# Hitting probability of the second atom behind a Coulomb shadow cone

**Result.** Let $R_c$ be the shadow-cone radius at the second atom, and $\rho$ the one-dimensional rms transverse displacement of the second atom relative to the first. With $x=R_c^2/(2\rho^2)$, the normalised close-encounter yield of the second atom is

$$Y_2=\frac{x}{2}\,e^{-x/2}K_1\!\left(\frac{x}{2}\right),$$

where $K_1$ is the modified Bessel function of the second kind.

## 1. Premises and conventions

SI units are used. Vectors in bold are two-dimensional and lie in the plane transverse to the beam.

1. A parallel beam of uniform fluence $\Phi$ runs along an atomic row. Two neighbouring atoms of the row, a distance $d$ apart, are considered. Longitudinal displacements are left out, so $d$ is fixed.
2. Ion and atom 1 interact through the bare repulsive Coulomb potential $k/R$, with $R$ their separation and $k=Z_1Z_2e^2/(4\pi\varepsilon_0)$.
3. The ion is non-relativistic with kinetic energy $E$. Its deflection is taken in the small-angle impulse approximation: the force is evaluated on the straight path, atom 1 stays at rest, and the whole deflection is placed in the plane of atom 1. The resulting map is applied to every impact parameter $b>0$.
4. Atoms are frozen while one ion passes. Successive ions sample the thermal distribution of positions.
5. The relative transverse displacement $\mathbf w$ of atom 2 with respect to atom 1 has the isotropic Gaussian density
$$P(\mathbf w)=\frac{1}{2\pi\rho^2}\exp\!\left(-\frac{w^2}{2\rho^2}\right).$$
6. A close encounter is a point-like event: its expected number is a cross-section $\sigma$ times the local fluence at the nucleus. The same $\sigma$ holds for both atoms. Yields are divided by $\Phi\sigma$, so atom 1, which sees the undisturbed beam, has yield 1.

## 2. Deflection by the first atom

Let $s$ be the coordinate along the path and $v$ the speed. The transverse force is $kb/(b^2+s^2)^{3/2}$, and $dt=ds/v$. Hence

$$\Delta p=\frac{k}{v}\int_{-\infty}^{\infty}\frac{b\,ds}{(b^2+s^2)^{3/2}}
=\frac{k}{v}\left[\frac{s}{b\sqrt{b^2+s^2}}\right]_{-\infty}^{\infty}=\frac{2k}{bv}.$$

With $pv=2E$ the deflection angle is

$$\theta=\frac{\Delta p}{p}=\frac{k}{Eb}.$$

The force is repulsive, so the ion moves away from atom 1. After the distance $d$ its transverse distance from the axis through atom 1 is

$$r(b)=b+\theta d=b+\frac{R_c^2}{4b},\qquad R_c=2\sqrt{\frac{kd}{E}}.$$

The name $R_c$ is justified by completing the square:

$$r-R_c=\frac{(b-R_c/2)^2}{b}\ge 0 .$$

No ion reaches $r<R_c$. The edge $r=R_c$ is reached at $b=R_c/2$, where $\theta=R_c/(2d)$.

## 3. Fluence behind the first atom

For $r>R_c$ two impact parameters lead to the same $r$:

$$b_\pm=\tfrac12\left(r\pm\sqrt{r^2-R_c^2}\right).$$

Ions are conserved. A ring $2\pi r\,dr$ at atom 2 therefore collects the ions of two rings at atom 1. On the inner branch $b_-$ falls as $r$ rises, which gives the minus sign in

$$f(r)=\frac{\text{local fluence}}{\Phi}=\frac{1}{2r}\frac{d}{dr}\left(b_+^2-b_-^2\right).$$

Since $b_+^2-b_-^2=(b_++b_-)(b_+-b_-)=r\sqrt{r^2-R_c^2}$,

$$f(r)=\frac{2r^2-R_c^2}{2r\sqrt{r^2-R_c^2}}\quad(r>R_c),\qquad f(r)=0\quad(r<R_c).$$

Two consequences follow.

- Outside the cone $f>1$, because $(2r^2-R_c^2)^2-4r^2(r^2-R_c^2)=R_c^4>0$. At the edge $f$ diverges as $(r-R_c)^{-1/2}$, which is integrable.
- A circle of radius $r$ contains $\Phi\pi r\sqrt{r^2-R_c^2}$ ions. Compared with the undisturbed $\Phi\pi r^2$, the deficit tends to $\Phi\pi R_c^2/2$ as $r\to\infty$. Half the cone's cross-sectional area is thus missing from a large circle; the other half is made up by the excess outside the cone.

## 4. Thermal average

Let $\mathbf R(\mathbf b)=r(b)\,\mathbf b/b$ be the landing point of an ion that starts at $\mathbf b$. For fixed $\mathbf w$ the normalised yield is the normalised fluence at $\mathbf w$:

$$Y_2(\mathbf w)=\int d^2b\;\delta^2\!\big(\mathbf R(\mathbf b)-\mathbf w\big).$$

Averaging over $P(\mathbf w)$ removes the delta function:

$$Y_2=\int d^2b\;P\big(\mathbf R(\mathbf b)\big)
=\frac{1}{\rho^2}\int_0^\infty b\,\exp\!\left[-\frac{1}{2\rho^2}\left(b+\frac{R_c^2}{4b}\right)^2\right]db. \tag{A}$$

The integration runs over starting points, so the edge singularity of $f$ does not appear. Changing the variable from $b$ to $r$ on each branch gives the equivalent form

$$Y_2=\int_{R_c}^{\infty}f(r)\,\frac{r}{\rho^2}\,e^{-r^2/2\rho^2}\,dr .$$

## 5. Evaluation of the integral

Put $b=\tfrac12R_c\,e^{u}$ with $-\infty<u<\infty$. Then

$$r=\tfrac12R_c(e^u+e^{-u})=R_c\cosh u,\qquad b\,db=\tfrac14R_c^2\,e^{2u}\,du .$$

With $x=R_c^2/(2\rho^2)$ the prefactor in (A) becomes $R_c^2/(4\rho^2)=x/2$, and the exponent becomes $-x\cosh^2u$:

$$Y_2=\frac{x}{2}\int_{-\infty}^{\infty}e^{2u}\,e^{-x\cosh^2u}\,du .$$

Use $\cosh^2u=\tfrac12(1+\cosh2u)$ and set $t=2u$:

$$Y_2=\frac{x}{2}\,e^{-x/2}\;\frac12\int_{-\infty}^{\infty}e^{t}\,e^{-(x/2)\cosh t}\,dt .$$

The odd part $\sinh t$ of $e^t$ integrates to zero. The even part gives twice the integral over $t>0$. The integral representation

$$K_n(y)=\int_0^\infty e^{-y\cosh t}\cosh(nt)\,dt\qquad(y>0)$$

with $n=1$ then yields

$$\boxed{\,Y_2=y\,e^{-y}K_1(y),\qquad y=\frac{x}{2}=\frac{R_c^2}{4\rho^2}\,}$$

Under the premises of Section 1 no further approximation has entered.

## 6. Consequences

**Monotonic decrease.** In the representation of $K_1$ substitute $p=y\sinh t$:

$$yK_1(y)=\int_0^\infty e^{-\sqrt{p^2+y^2}}\,dp .$$

Differentiate under the integral and substitute back, using $dp/\sqrt{p^2+y^2}=dt$:

$$\frac{d}{dy}\big[yK_1(y)\big]=-yK_0(y).$$

Therefore

$$\frac{dY_2}{dy}=-y\,e^{-y}\big[K_0(y)+K_1(y)\big]<0 .$$

The yield falls when the cone widens or the vibration shrinks.

**Narrow cone, $y\to0$.** From the same integral,

$$\frac{1-yK_1(y)}{y}=\int_0^\infty\frac{e^{-p}-e^{-\sqrt{p^2+y^2}}}{y}\,dp .$$

Since $\sqrt{p^2+y^2}-p$ is at most $y$ and at most $y^2/(2p)$, the integrand lies between 0 and $e^{-p}\min(1,y/2p)$. By dominated convergence the integral vanishes as $y\to0$. So $yK_1=1+o(y)$ and

$$Y_2=1-y+o(y)=1-\frac{R_c^2}{4\rho^2}+o(y).$$

This agrees with Section 3: the missing area $\pi R_c^2/2$ times the central density $1/(2\pi\rho^2)$ is $R_c^2/(4\rho^2)$.

**Wide cone, $y\to\infty$.** Substitute $\cosh t=1+q/y$ in the representation of $K_1$:

$$\sqrt{2y}\,e^{y}K_1(y)=\int_0^\infty e^{-q}\,\frac{1+q/y}{\sqrt q\,\sqrt{1+q/(2y)}}\,dq\;\longrightarrow\;\int_0^\infty\frac{e^{-q}}{\sqrt q}\,dq=\sqrt\pi .$$

For $y\ge1$ the integrand is bounded by $e^{-q}(1+q)/\sqrt q$, which justifies the limit. Hence

$$Y_2\sim\tfrac12\sqrt{\pi x}\;e^{-x}.$$

**Exposure and focusing.** Atom 2 lies outside the cone with probability

$$p_{\rm out}=\int_{R_c}^{\infty}\frac{r}{\rho^2}e^{-r^2/2\rho^2}dr=e^{-x}.$$

The mean normalised fluence that it then meets is

$$G=\frac{Y_2}{p_{\rm out}}=y\,e^{y}K_1(y).$$

Its derivative is $y\,e^y(K_1-K_0)$. This is positive, because $\cosh t>1$ for $t>0$ makes $K_1>K_0$. So $G$ rises from 1 as $y$ grows: the wider the cone relative to the vibration, the more the exposed positions concentrate near its bright edge.

The normalised yield $Y_2$ is plotted on a logarithmic scale against $x=2y$, its only parameter, together with the exposure probability $e^{-x}$ and the wide-cone form $\tfrac12\sqrt{\pi x}\,e^{-x}$. The full result lies above $e^{-x}$ by the factor $G$, which widens the gap as $x$ grows, and the wide-cone form approaches it from below.

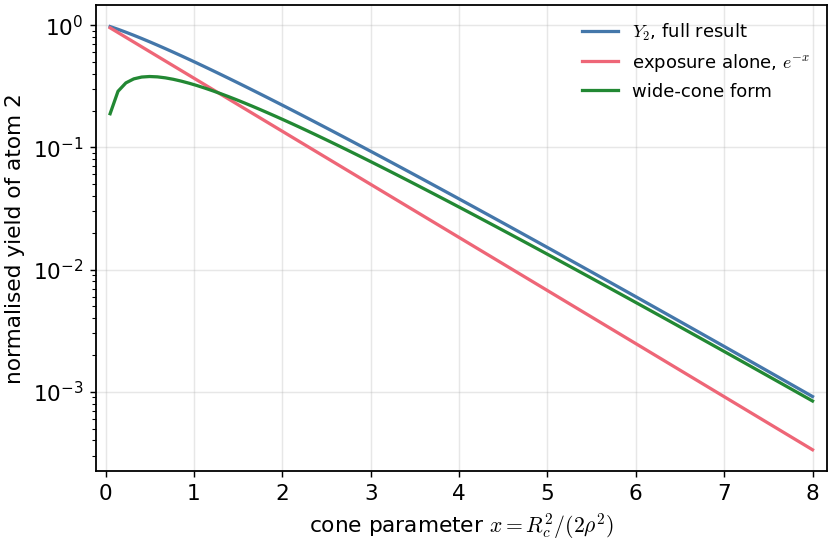

**Sensitivity.** The logarithmic derivative is

$$-\frac{d\ln Y_2}{d\ln y}=y\left[1+\frac{K_0(y)}{K_1(y)}\right]\equiv S .$$

At fixed $\rho$, $y\propto d/E$. A small relative change $\delta$ of $d$ changes $Y_2$ by the relative amount $-S\delta$; the same relative change of $E$ gives $+S\delta$, both to first order.

## 7. Vibration amplitude from a Debye spectrum

The illustration needs $\rho$. Take a harmonic crystal of $N$ equal atoms of mass $M$. A mode of frequency $\omega$ has mean occupation $\bar n=1/(e^{\hbar\omega/k_BT}-1)$ and contributes

$$\frac{\hbar}{M\omega}\left(\bar n+\tfrac12\right)=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}$$

to the sum over all atoms of the mean-square displacement. In the diamond structure all sites are equivalent and the site symmetry makes the three directions equivalent. The mean square $u_1^2$ of one atom in one direction is therefore the average of this expression over the $3N$ modes.

Assume the Debye density $3\omega^2/\omega_D^3$ for $0<\omega<\omega_D$, normalised to one, with $\hbar\omega_D=k_B\Theta$. With $\omega=\omega_D\xi$,

$$u_1^2=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1\xi\coth\!\left(\frac{\xi\,\Theta}{2T}\right)d\xi .$$

Displacements in a harmonic crystal in thermal equilibrium are Gaussian. Assume further that the two neighbours move independently. Variances then add, and

$$\rho^2=2u_1^2 .$$

## 8. Illustration: He ions along Ge ⟨110⟩

**Inputs.** He ions ($Z_1=$ 2) of 400 keV enter Ge ($Z_2=$ 32, $M=$ 72.63 amu) along ⟨110⟩ at 100 K. The Debye temperature is 373 K (compiled value, Råsander 2015). The cubic lattice parameter is an assumed $a=$ 0.57 nm. The shortest lattice vector along the row is $\tfrac a2[110]$, so $d=a/\sqrt2$. The numbers below belong to this model: bare Coulomb deflection, Debye spectrum, independent neighbours and assumed $a$.

| Quantity | Formula | Value |
|---|---|---|
| Row spacing | $d=a/\sqrt2$ | 0.403 nm |
| Cone radius | $R_c=2\sqrt{kd/E}$ | 19.3 pm |
| Deflection at cone edge | $R_c/(2d)$ | 0.0239 rad |
| One-atom rms amplitude | $u_1$ | 4.40 pm |
| Relative rms amplitude | $\rho=\sqrt2\,u_1$ | 6.22 pm |
| Cone parameter | $x=R_c^2/(2\rho^2)$ | 4.80 |
| Exposure probability | $e^{-x}$ | 0.00821 |
| Mean fluence when exposed | $G$ | 2.22 |
| **Yield of atom 2** | $y\,e^{-y}K_1(y)$, $y=x/2$ | **0.0182** |
| Sensitivity | $S$ | 4.41 |

The second atom thus contributes 0.0182 of the yield of the first. Exposure alone would give 0.00821; the bright edge of the cone multiplies it by 2.22. The assumed lattice parameter enters through $d$: at fixed $\Theta$, raising $a$ by one per cent lowers $Y_2$ by 4.41 per cent to first order.